Floppy-mode fraction of doped polishing oxides

Replacing silicon by boron or phosphorus in a silica film can replace a cation with four oxygen bridges by one with three. The problems below count how many atomic motions this sets free, and express the result as a fraction that can be compared between oxides to be polished.

Premises and conventions. A bridge is an oxygen atom bonded to two cations. Bonds join cations to oxygen, never cation to cation or oxygen to oxygen. Every bond length is a constraint, and so is the shape of the oxygen shell around every cation. The cation–oxygen–cation angle is free. A floppy mode is an independent displacement of the atoms that leaves every constraint unchanged to first order.

Let D be the number of atomic coordinates, C the number of constraints and A the matrix with C rows and D columns that turns small displacements into changes of the constrained quantities. The number of floppy modes is F = D − rank A. Since rank A ≤ C, F is at least D − C, with equality when the rows are independent. For the extended network it is assumed that, once the redundancy inside each cation unit has been removed, the number of remaining dependencies per cation tends to zero as the network grows. Then F = D − C per cation. Motions of the whole body are at most six in number and contribute nothing per cation in the same limit. The floppy-mode fraction is f = F/D. From Problem 2 on, D, C and F are given per cation unless a finite cluster is named.

Problem 1. Constraints of one cation unit

A cation has r oxygen neighbours that do not all lie on one line through it. How many angular constraints make the unit rigid? Check the count for the tetrahedron and for the planar triangle.

Solution. Measured from the cation, the oxygen atoms have 3r coordinates. A rigid unit keeps three of these freedoms, its rotations, so it needs 3r − 3 independent constraints. The bond lengths supply r of them. The remaining number is

angular constraints = 2r − 3,

which is 5 for r = 4 and 3 for r = 3.

A tetrahedron has six bond angles, so one of them must be redundant. Let vᵢ be the vectors from the cation to the oxygen atoms, with v₁ + v₂ + v₃ + v₄ = 0, and let dᵢ be the displacements relative to the cation. The scalar product vᵢ·vⱼ changes by dᵢ·vⱼ + dⱼ·vᵢ. Summed over the six pairs, this is

Σᵢ dᵢ·(Σⱼ≠ᵢ vⱼ) = −Σᵢ dᵢ·vᵢ,

which vanishes when the four lengths are fixed. This is one linear relation among the six angle changes. To see that there is no second one, take the vectors (1,1,1), (1,−1,−1), (−1,1,−1) and (−1,−1,1), and form the matrix A for the four lengths and six scalar products. The ten eigenvalues of AAᵀ contain one zero, and the next is 2.44. Nine constraints are therefore independent: four lengths and five angles.

In a planar triangle with 120° angles, the three angles add up to 360° to first order, so they supply two constraints. Displacements h₁, h₂, h₃ of the oxygen atoms out of the plane, relative to the cation, change the angles in second order. The sum h₁ + h₂ + h₃ is zero for every small rotation, because h is then linear in position and the three bond vectors add up to zero. Fixing this sum keeps the unit planar and is the third constraint. For a planar unit the term "angular constraint" thus includes planarity. In a pyramidal unit the three angles themselves are independent.

Problem 2. The bridged skeleton

In a silica-like network a fraction x of the cations has three bridges and the rest has four. There are no other oxygen atoms. Find the floppy-mode fraction.

Solution. The mean number of bridges at a cation is 4(1 − x) + 3x = 4 − x. Each bridge is shared by two cations, so there are (4 − x)/2 oxygen atoms per cation. The number of atoms per cation is

1 + (4 − x)/2 = (6 − x)/2,

and the number of coordinates is D = 3(6 − x)/2 = 9 − 3x/2.

The constraints per cation are

bond lengths: 4 − x,
angular constraints: 5(1 − x) + 3x = 5 − 2x,
total: C = 9 − 3x.

The difference and the fraction are

F = D − C = 3x/2,
f = F/D = x/(6 − x), for 0 ≤ x ≤ 1.

At x = 0 the coordinates and constraints balance and f = 0. The slope df/dx = 6/(6 − x)² is positive, so each further loss of bridges raises f.

The free oxygen angle matters for this balance. Fixing it would add one constraint per bridge, or (4 − x)/2 per cation, and would change D − C to 2x − 2. This is negative for x < 1, so the count would then have more constraints than coordinates. The formula for f belongs to the convention with free oxygen angles.

Problem 3. The same count with rigid bodies

Derive F again by treating each cation with its oxygen shell as one rigid body.

Solution. A separate rigid body has six freedoms: three translations and three rotations. Give each body its own copy of every oxygen atom in its shell. A bridge then requires that two copies, one from each body, coincide. This imposes three conditions, one for each coordinate. With (4 − x)/2 bridges per cation,

F = 6 − 3(4 − x)/2 = 3x/2.

This agrees with Problem 2 without using separate numbers of lengths and angles. It also shows where the factor 3/2 comes from. A cation that loses one bridge end removes half a bridge from the network, and each whole bridge carries three conditions.

For four bridges per cation, the six freedoms of a body meet 3 × 4/2 = 6 conditions. For three bridges per cation they meet 3 × 3/2 = 9/2 conditions, which leaves 3/2.

Problem 4. A closed cage as a test

Place six oxygen atoms at the corners of a regular octahedron, and four cations above alternate faces, each bonded to the three oxygen atoms of its face. Every cation has three bridges. Find the floppy modes of this finite cluster from the actual rank of its constraints, and compare the result with x = 1.

Solution. The cluster has ten atoms and 30 coordinates. It has 12 bond lengths and 12 angular constraints, because each of the four pyramidal units contributes three of each. If all are independent, F = 30 − 24 = 6.

Independence can be checked in two steps. By the law of cosines, fixing the three bond lengths and three angles of a unit is equivalent to fixing its three bond lengths and its three oxygen–oxygen distances. Each of the 12 octahedron edges belongs to one of the four chosen faces, so the oxygen–oxygen distances of all units together are the 12 edges.

First step: for oxygen atoms at (±1,0,0), (0,±1,0) and (0,0,±1), let B be the matrix that gives the changes of the edges, each row scaled by its edge length. The smallest eigenvalue of BBᵀ is 2. It is positive, so the 12 edge constraints are independent.

Second step: a cation at (s,s,s) has bonds to the oxygen atoms on the three positive axes. The determinant of its three bond vectors is 3s − 1. It differs from zero whenever the cation lies outside the plane of its oxygen atoms, which is the case s = 1/3. The three bond lengths then fix the three coordinates of the cation. The other cations follow by symmetry.

All 24 constraints are independent, and F = 6. These six modes are the translations and rotations of the cage as a whole. The fraction is

f = 6/30 = 1/5,

and x/(6 − x) at x = 1 is also 1/5. In a solid made of such separate cages, the floppy modes are the free motions of the cages against each other.

Problem 5. In what sense f measures weakening

Give every constraint c a harmonic energy kc δc²/2, where kc > 0 and δc is the first-order change of the constrained quantity. The atoms receive a random displacement u whose direction is isotropic in the D-dimensional space of all coordinates. What share of the mean squared displacement meets no restoring force?

Solution. In this problem D and F are the totals of the network. The energy is a sum of non-negative terms. It vanishes when every δc vanishes, that is, when u lies in the F-dimensional space of floppy modes. Let P be the orthogonal projector onto that space. The part Pu costs no energy, and the restoring force depends on the remainder u − Pu.

For an isotropic direction and a fixed squared length u², the mean of uᵢuⱼ is u²/D for i = j and zero otherwise. Hence

mean of |Pu|² = (u²/D) tr P = u² F/D = f u².

The fraction f is therefore the share of an isotropic mean squared displacement that the harmonic network does not resist. A case with D = 3 and F = 2 shows the rule at work: the mean of sin²θ over the unit sphere, with θ measured from the one stiff axis, is 2/3.

In this sense f measures the weakening of the network by doping. It contains no pressure, sliding speed or slurry composition, so by itself it orders networks by their unresisted motion and does not give a removal rate.

Problem 6. Boron and phosphorus together

A borophosphosilicate glass consists of the oxides SiO₂, B₂O₃ and P₂O₅. Of its cations, a fraction b is boron and a fraction p is phosphorus. In the model, silicon has four bridges, boron has three bridges in a planar unit, and phosphorus has three bridges and one terminal oxygen. There are no charge-compensated pairs of tetrahedral boron and phosphorus. Find f for all atoms of the glass, and relate it to Problem 2.

Solution. The fraction of cations with three bridges is x = b + p. Bridges and terminal atoms together give

oxygen atoms per cation = (4 − b − p)/2 + p = 2 − b/2 + p/2.

The oxide formulas give the same number, since silicon brings 2, boron 3/2 and phosphorus 5/2 oxygen atoms. The number of coordinates is

D = 3(3 − b/2 + p/2) = 9 − 3b/2 + 3p/2.

Phosphorus has four bonds in all, so its unit carries four lengths and five angular constraints, as a silicon unit does. The totals are

bond lengths: 4 − b,
angular constraints: 5 − 2b,
C = 9 − 3b.

It follows that

F = 3(b + p)/2,
f = (b + p)/(6 − b + p) = x/(6 − x + 2p).

A terminal oxygen brings three coordinates and three constraints: one length and two angular constraints. It leaves F unchanged and enlarges D. If the terminal atoms are removed from the count, the bridged skeleton of Problem 2 remains, with fraction x/(6 − x). The two fractions coincide for p = 0. For p > 0 the all-atom fraction is the smaller one, and a quoted value must say which atoms it includes.

The cage of Problem 4 confirms the change. One terminal oxygen on each of its four cations raises the number of coordinates from 30 to 42 and leaves six floppy modes. The fraction is 6/42 = 1/7, as the formula gives for b = 0 and p = 1.

The slopes of the all-atom fraction are

∂f/∂b = (6 + 2p)/(6 − b + p)²,
∂f/∂p = (6 − 2b)/(6 − b + p)².

Both are positive. Their ratio is (3 + p)/(3 − b), which exceeds 1 in a doped glass. Boron and phosphorus add the same number of floppy modes per cation, but boron raises the fraction faster because it lowers the number of atoms while phosphorus raises it.

The all-atom floppy-mode fraction f is plotted against x = b + p for boron alone, for equal amounts of boron and phosphorus, and for phosphorus alone, all without tetrahedral pairs. The curves start together at zero and separate as x grows, reaching 1/5 for boron and 1/7 for phosphorus at x = 1. The boron curve is also the fraction x/(6 − x) of the bridged skeleton for any mixture, so its height above the other two shows the effect of counting terminal oxygen.

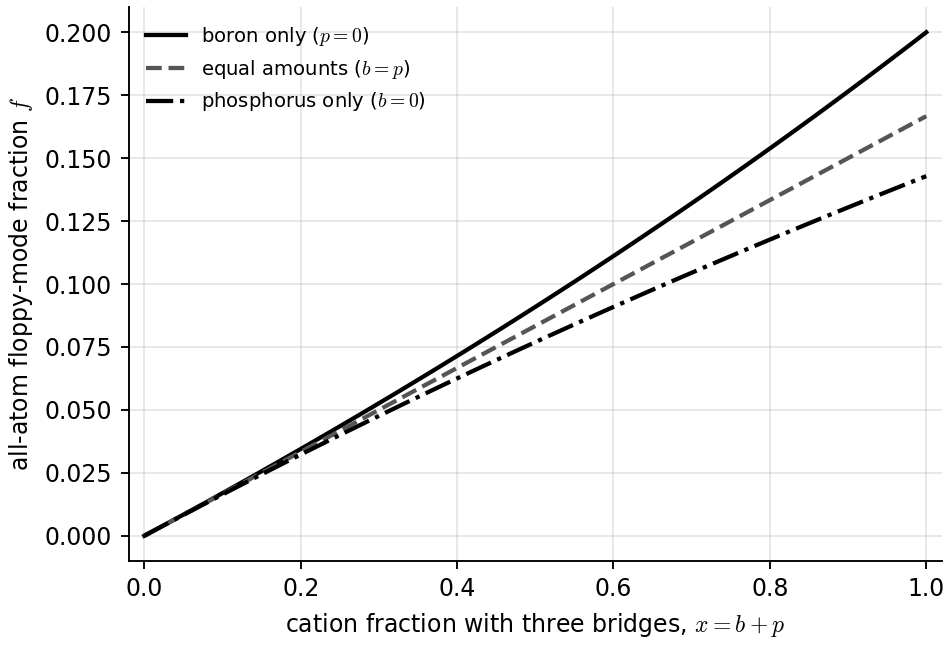

Problem 7. What the absence of tetrahedral pairs contributes

Suppose that q pairs per cation do form, each with one boron and one phosphorus atom, and that both members have four bridges and no terminal oxygen. How does f change?

Solution. Before pairing, the two atoms account for 3/2 + 5/2 = 4 oxygen atoms. After pairing they have eight bridge ends, which again account for four oxygen atoms. The composition and D are unchanged.

The number of bonds rises by one, because boron gains a bond and phosphorus keeps four. The number of angular constraints rises by two, because the boron unit goes from three to five. Each pair therefore removes three floppy modes:

F = 3(b + p)/2 − 3q,
f = (b + p − 2q)/(6 − b + p), with 0 ≤ q ≤ min(b, p).

The assumption q = 0 gives the largest f at a fixed composition. With b = p = q, the dopants would leave f = 0.

Problem 8. A borophosphosilicate film for polishing

A hydrogen-free film of the glass in Problem 6 contains 4 percent boron and 4 percent phosphorus by mass, counted as elements. It has no charge-compensated tetrahedral pairs. Find its floppy-mode fraction. Then find the boron content that halves this fraction while the cation fraction of phosphorus stays the same.

Solution. The atomic masses are 10.81 amu for boron, 30.974 amu for phosphorus, 28.085 amu for silicon and 15.999 amu for oxygen. Let w be a mass fraction, m an atomic mass and n the number of atoms per unit mass of film. Then

n(B) = w(B)/m(B),
n(P) = w(P)/m(P).

The mass left after boron and phosphorus have been assigned their oxygen is SiO₂:

n(Si) = {1 − n(B)[m(B) + 3m(O)/2] − n(P)[m(P) + 5m(O)/2]}/[m(Si) + 2m(O)].

Division by the sum of the three numbers gives the cation fractions

b = 0.206,
p = 0.0719,
x = b + p = 0.278.

Per cation, the film has

D = 9 − 3b/2 + 3p/2 = 8.80 coordinates,
C = 9 − 3b = 8.38 constraints,
F = 3x/2 = 0.417 floppy modes.

The all-atom floppy-mode fraction is

f = x/(6 − x + 2p) = 0.0474.

The bridged skeleton, counted without terminal oxygen, has x/(6 − x) = 0.0486. Undoped silica has zero in both counts. In the harmonic model of Problem 5, 4.74 percent of an isotropic mean squared displacement of all atoms in the doped film thus meets no restoring force.

At this composition the ratio of the slopes, (3 + p)/(3 − b), is 1.10. A small exchange of silicon for boron raises f by this factor more than the same exchange for phosphorus.

For the second part, let f′ = f/2 be the target and b′ the new boron fraction. Solving f′(6 − b′ + p) = b′ + p gives

b′ = [f′(6 + p) − p]/(1 + f′) = 0.0703.

A solution with b′ ≥ 0 requires f′ ≥ p/(6 + p), the fraction that phosphorus produces alone. Here this lower limit is 0.0118, and the target 0.0237 lies above it.

To return to mass fractions, use the mean mass per cation,

M = (1 − b′ − p)[m(Si) + 2m(O)] + b′[m(B) + 3m(O)/2] + p[m(P) + 5m(O)/2] = 59.1 amu.

The new film contains b′m(B)/M = 1.29 percent boron and p m(P)/M = 3.77 percent phosphorus by mass. The boron fraction among the cations has fallen to 0.341 of its former value, which is less than half, because the phosphorus contribution to F has stayed in place.